# How many radial modes does a barrier need?

A model nanowire transistor, radius $R=3$ nm, has one negatively charged acceptor on its axis. The electron's electrostatic energy is expanded in radial modes $J_0(x_nr/R)$, then averaged over the lowest subband's transverse density. The setting to choose is the number of modes.

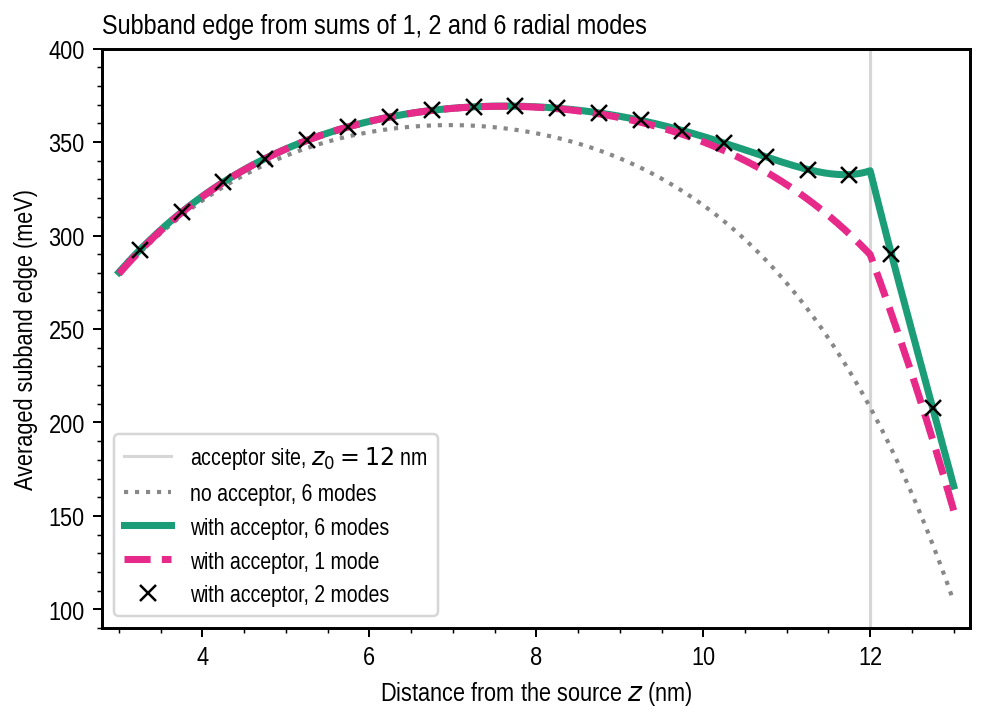

**1. What does a one-mode sum get right, and what does it lose?**

It gets the main barrier top: magenta and teal coincide there. It loses the second, lower maximum, since magenta runs downhill straight through the acceptor site.

**2. How far does the error reach?**

Mode $n$ fades from the acceptor over about $R/x_n$. For the first omitted mode, $x_2=4.116$, giving 0.73 nm. One nanometre away, a factor $e^{-1/0.73}\approx0.25$ should remain. Read the teal–magenta gap at 12 nm and take a quarter: that is close to the gap at 11 nm.

**3. Why do the crosses already lie on teal, beside a point charge?**

Averaging multiplies each mode by its mean over the electron density: 0.908, 0.364, then only 0.005. The third mode nearly cancels.

**4. Would two modes also give the unaveraged energy at the charge?**

No. There every $J_0(0)=1$, and successive terms approach a constant. The sum diverges, as the Coulomb energy must.